\section*{Random-bonding statistics of Si tetrahedra in SiO$_x$N$_y$}

I want the fraction of Si atoms in a silicon oxynitride network that have $k$ oxygen and $4-k$ nitrogen neighbours, for $k=0,\dots,4$, as a function of the composition $x$. I count bonds first, then average over all ways of connecting them, and finally let the network become large.

\subsection*{Premises and notation}

The network contains $n$ silicon atoms, $xn$ oxygen atoms and $yn$ nitrogen atoms, all three numbers being integers. I assume:

\begin{enumerate}
\item Every Si atom has four bonds, every O atom two and every N atom three. There are no dangling bonds.
\item Every bond joins a Si atom to an anion. There are no Si--Si, N--O, N--N or O--O bonds.
\item The bonding is random. I give each Si atom four labelled bond ends, each O atom two and each N atom three. A network is a one-to-one pairing of the Si ends with the anion ends, and all such pairings have equal probability.
\end{enumerate}

Premise 3 says that neither energy nor geometry favours one pairing over another. The word tetrahedron stands here for a Si atom with its four neighbours; bond angles and lengths do not enter.

I write $B$ for the number of Si bond ends and $M$ for the number of oxygen bond ends:
\begin{equation}
B=4n,\qquad M=2xn .
\end{equation}
For a non-negative integer $s$ the falling factorial is
\begin{equation}
(a)_s=a(a-1)\cdots(a-s+1),\qquad (a)_0=1 .
\end{equation}

\subsection*{Step 1: bond balance}

By premises 1 and 2 each bond uses one Si end and one anion end. The two kinds of end are therefore equal in number, $4n=2xn+3yn$, and division by $n$ gives
\begin{equation}
2x+3y=4,\qquad y=\frac{4-2x}{3}.
\end{equation}
Since $x\ge 0$ and $y\ge 0$, the composition is confined to $0\le x\le 2$. The end points are Si$_3$N$_4$, written per Si atom as $x=0$, $y=4/3$, and SiO$_2$, with $x=2$, $y=0$.

\subsection*{Step 2: which Si ends carry oxygen}

For the neighbour count I need to know only whether a Si end is paired with an O end or with an N end. Let $S$ be the set of Si ends paired with oxygen. It has $M$ members.

I fix one such set $S$ and count the pairings that produce it. The $M$ oxygen ends can be distributed over $S$ in $M!$ ways, and the $B-M$ nitrogen ends over the remaining Si ends in $(B-M)!$ ways. The product $M!\,(B-M)!$ is the same for every $S$. Equal weight for pairings therefore means equal weight for sets:
\begin{equation}
\mathrm{Prob}(S)=\frac{M!\,(B-M)!}{B!}=\binom{B}{M}^{-1}.
\end{equation}

Next I select $r$ particular Si ends and ask for the probability that $s$ specified ones among them carry oxygen and the other $r-s$ carry nitrogen. The set $S$ must contain the first group and avoid the second, so its remaining $M-s$ members come from the $B-r$ ends that I did not select. Hence
\begin{equation}
L(r,s)=\frac{\binom{B-r}{M-s}}{\binom{B}{M}}
=\frac{(B-r)!}{B!}\,\frac{M!}{(M-s)!}\,\frac{(B-M)!}{(B-M-r+s)!}
=\frac{(M)_s\,(B-M)_{r-s}}{(B)_r}.
\end{equation}
The last form also covers the cases in which there are too few oxygen or nitrogen ends, because the falling factorial then vanishes.

\subsection*{Step 3: the bond probability $p$}

For a single end, $r=s=1$, this gives
\begin{equation}
p\equiv L(1,1)=\frac{M}{B}=\frac{2xn}{4n}=\frac{x}{2}.
\end{equation}
This holds at every network size. I also write $q=1-p$ for the probability that the end carries nitrogen; the bond balance turns it into $q=3y/4$.

The quantity $p$ is a fraction of bonds, not of anions. The fraction of anions that are oxygen is
\begin{equation}
\frac{x}{x+y}=\frac{3x}{4+x},\qquad
\frac{3x}{4+x}-\frac{x}{2}=\frac{x(2-x)}{2(4+x)} .
\end{equation}
The difference is positive for $0<x<2$. Using the anion fraction as the bond probability would overcount oxygen neighbours, because an O atom supplies two bonds and an N atom three.

\subsection*{Step 4: one tetrahedron in a finite network}

A given Si atom owns four ends. The $k$ ends that carry oxygen can be chosen in $\binom4k$ ways. These choices exclude one another, and each has probability $L(4,k)$. The probability of $k$ oxygen bonds is therefore
\begin{equation}
P_n(k)=\binom4k\frac{(M)_k\,(B-M)_{4-k}}{(B)_4}.
\end{equation}
This is a hypergeometric distribution. The four ends are not independent at finite $n$: an end that has taken an oxygen bond leaves one fewer for the others.

\subsection*{Step 5: the large network}

I keep $x$ fixed and let $n$ grow through values for which $xn$ and $yn$ are integers. With $M=pB$ and $B-M=qB$, division of numerator and denominator by $B^4$ gives
\begin{equation}
\frac{(M)_k(B-M)_{4-k}}{(B)_4}
=\frac{\prod_{i=0}^{k-1}\left(p-\frac iB\right)\prod_{j=0}^{3-k}\left(q-\frac jB\right)}
{\prod_{l=0}^{3}\left(1-\frac lB\right)} ,
\end{equation}
where an empty product equals 1. The number of factors does not depend on $B$, so I can take the limit factor by factor. The numerator tends to $p^kq^{4-k}$ and the denominator to 1. Thus
\begin{equation}
P(k)=\lim_{n\to\infty}P_n(k)=\binom4k p^k(1-p)^{4-k},\qquad p=\frac x2 ,
\end{equation}
or, written directly in the composition,
\begin{equation}
P(k)=\frac{1}{16}\binom4k x^k(2-x)^{4-k}.
\end{equation}
At the end points I use $0^0=1$, which leaves only SiN$_4$ tetrahedra at $x=0$ and only SiO$_4$ tetrahedra at $x=2$.

\subsection*{Step 6: from a probability to a fraction of atoms}

So far $P(k)$ is the probability for one chosen Si atom, averaged over networks. I still have to show that the fraction of such atoms in a single large network approaches the same value.

Let $f_k$ be the fraction of Si atoms with $k$ oxygen bonds. All Si atoms are equivalent under premise 3, so the mean of $f_k$ is $P_n(k)$. For two different Si atoms there are eight ends, and both atoms have $k$ oxygen bonds with probability
\begin{equation}
P_n(k,k)=\binom4k^2L(8,2k).
\end{equation}
Writing $f_k$ as the average of $n$ indicator variables, each equal to 1 or 0, I get
\begin{equation}
n\,\mathrm{Var}(f_k)=P_n(k)\left[1-P_n(k)\right]+(n-1)\left[P_n(k,k)-P_n(k)^2\right].
\end{equation}

The second bracket needs the first correction in $1/B$. For $0<p<1$ I expand each factor of $L(r,s)$ and use $0+1+\dots+(m-1)=T(m)$ with $T(m)=m(m-1)/2$:
\begin{equation}
L(r,s)=p^sq^{r-s}\left[1+\frac1B\left(T(r)-\frac{T(s)}{p}-\frac{T(r-s)}{q}\right)+O(B^{-2})\right].
\end{equation}
In $L(8,2k)-L(4,k)^2$ the leading terms cancel. The next terms contain the combination $T(2m)-2T(m)=m^2$, with $m=4$, $k$ and $4-k$ in turn. Therefore
\begin{equation}
P_n(k,k)-P_n(k)^2=\frac{P(k)^2}{B}\left[16-\frac{k^2}{p}-\frac{(4-k)^2}{q}\right]+O(B^{-2}).
\end{equation}
I put the bracket over the common denominator $pq$. With $q=1-p$ its numerator is
\begin{equation}
16p(1-p)-k^2(1-p)-(4-k)^2p=-(k-4p)^2 .
\end{equation}
Since $(n-1)/B\to 1/4$, the variance obeys
\begin{equation}
\lim_{n\to\infty}n\,\mathrm{Var}(f_k)=v_k
=P(k)\left[1-P(k)\right]-\frac{P(k)^2(k-4p)^2}{4pq}.
\end{equation}
The subtracted term comes from the fixed composition: an excess of oxygen on one Si atom has to be paid for by the others.

The variance of $f_k$ thus vanishes as $1/n$. Chebyshev's inequality states that a deviation of $f_k$ from its mean by at least $\varepsilon>0$ has probability at most $\mathrm{Var}(f_k)/\varepsilon^2$. Because the mean tends to $P(k)$, the fraction $f_k$ converges in probability to $P(k)$. For $p=0$ or $p=1$ all Si atoms have the same kind of neighbours and there is nothing to prove.

\subsection*{Step 7: anions bonded twice to the same Si atom}

Premise 3 admits pairings in which two ends of one anion land on the same Si atom. Such an atom has fewer than four distinct neighbours, so I must check that these cases do not alter the fractions.

Take two ends of one anion. Wherever the first is attached, three of the remaining $B-1$ Si ends belong to the same Si atom. The two ends therefore share a Si atom with probability $3/(B-1)$. An O atom has one pair of ends and an N atom has three. The expected number $Q$ of sharing pairs is
\begin{equation}
Q=\frac{3(xn+3yn)}{4n-1}\longrightarrow\frac{3(x+3y)}{4}=\frac{3(4-x)}{4},
\end{equation}
where the last form uses $3y=4-2x$. This number stays finite as $n$ grows. The number of affected Si atoms cannot exceed the number of sharing pairs, so the expected affected fraction is at most $Q/n$, which tends to zero. By Markov's inequality the affected fraction itself converges to zero in probability. Removing these atoms from the count changes each $f_k$ by no more than that fraction. Hence $P(k)$ is also the limiting fraction of Si atoms with four distinct neighbours, $k$ of them oxygen: the SiO$_k$N$_{4-k}$ tetrahedra.

\subsection*{Step 8: checks and consequences}

The binomial theorem gives the generating function
\begin{equation}
G(z)=\sum_{k=0}^4P(k)z^k=(1-p+pz)^4 .
\end{equation}
Setting $z=1$ confirms the normalisation, $G(1)=1$. The first two derivatives at $z=1$ are $G'(1)=4p$ and $G''(1)=12p^2$, so
\begin{equation}
\langle k\rangle=4p=2x,\qquad
\langle k^2\rangle-\langle k\rangle^2=12p^2+4p-16p^2=4p(1-p)=x(2-x).
\end{equation}
Each O atom is counted through two bonds and each N atom through three. The distribution must therefore return the composition, and it does:
\begin{equation}
\frac{\langle k\rangle}{2}=x,\qquad \frac{4-\langle k\rangle}{3}=\frac{4-2x}{3}=y .
\end{equation}

To find the most abundant tetrahedron I compare neighbouring terms for $0<x<2$:
\begin{equation}
\frac{P(k+1)}{P(k)}=\frac{(4-k)\,x}{(k+1)(2-x)} .
\end{equation}
This ratio exceeds 1 when $(4-k)x>(k+1)(2-x)$, that is, when $x>2(k+1)/5$. The tetrahedron with $k$ oxygen neighbours is thus the most abundant one for
\begin{equation}
\frac{2k}{5}<x<\frac{2(k+1)}{5}.
\end{equation}

How does the mixture of tetrahedra change on the way from Si$_3$N$_4$ to SiO$_2$? The figure shows the five large-network fractions $P(k)$ for random bonding over the whole range of $x$. Each mixed tetrahedron rises to a maximum and falls again, and the highest curve changes where neighbouring ones cross, at $x=2/5$, $4/5$, $6/5$ and $8/5$.

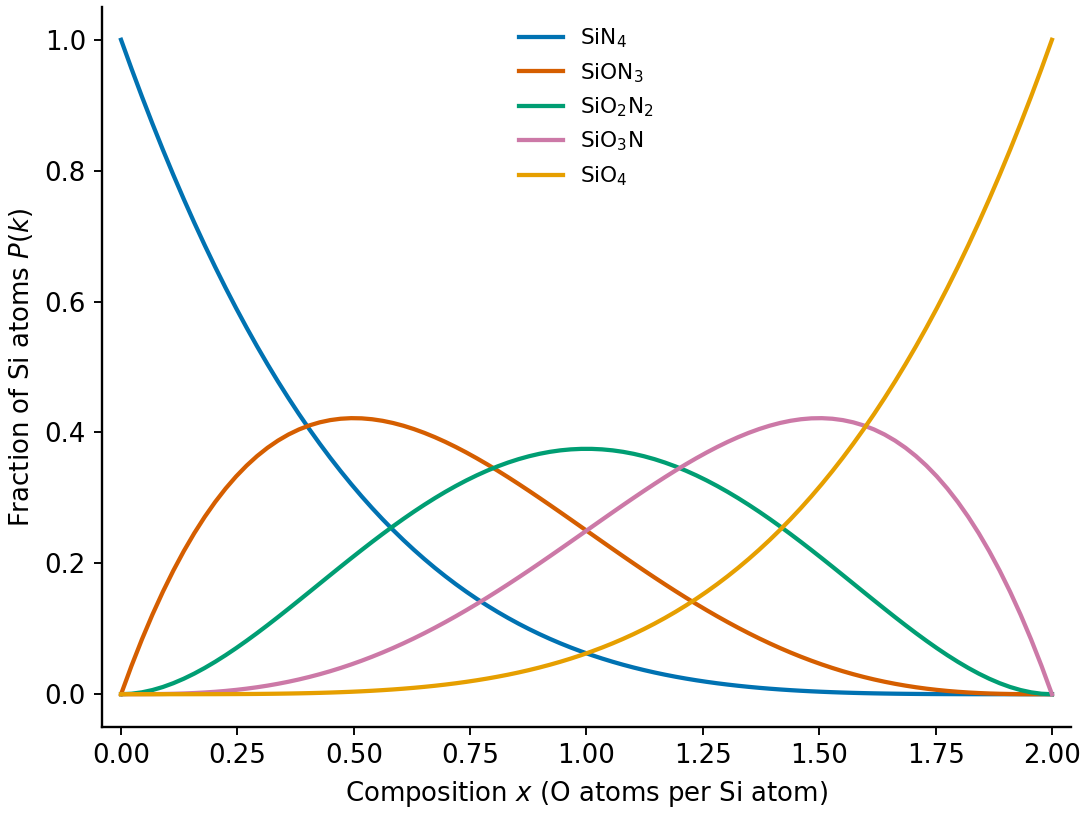

The composition alone does not fix the distribution. Suppose a fraction $w$ of the Si atoms sits in SiO$_4$ tetrahedra and the rest in SiN$_4$ tetrahedra. Counting oxygen bonds gives $4w=2x$, hence $w=x/2$, and the mean $\langle k\rangle=2x$ is the same as before. The variance, however, is $16w(1-w)=4x(2-x)$, four times that of random bonding. What selects the binomial form is premise 3.

\subsection*{Numerical illustration: an oxidised nitride surface layer}

I treat the oxidised surface layer of a silicon nitride film as a homogeneous network that obeys the three premises, with $x=1.5$. The bond balance gives $y=0.333$, and the bond probability is $p=0.750$. The oxygen fraction of the anions is larger, $0.818$.

For the finite-size quantities I take a closed model patch with an assumed number $n=1200$ of Si atoms, all of whose bonds end inside the patch. It holds 1800 O atoms and 400 N atoms. The table lists the large-network fraction $P(k)$, the expected number $nP_n(k)$ of Si atoms in the patch with $k$ oxygen bonds, and the leading-order standard deviation $\sqrt{n v_k}$ of that number.

\begin{center}
\begin{tabular}{lrrr}
\hline
Tetrahedron & $P(k)$ (\%) & $nP_n(k)$ & $\sqrt{n v_k}$\\
\hline
SiN$_4$ & 0.39 & 4.7 & 2.1\\
SiON$_3$ & 4.69 & 56.2 & 6.3\\
SiO$_2$N$_2$ & 21.09 & 253.2 & 11.3\\
SiO$_3$N & 42.19 & 506.5 & 17.1\\
SiO$_4$ & 31.64 & 379.5 & 10.0\\
\hline
\end{tabular}
\end{center}

The composition lies between $6/5$ and $8/5$, so SiO$_3$N is the most abundant tetrahedron, as the table shows. In this model 68.4\,\% of the Si atoms have at least one nitrogen neighbour. Complete segregation into SiO$_4$ and SiN$_4$ tetrahedra at the same $x$ would lower that share to 25.0\,\%.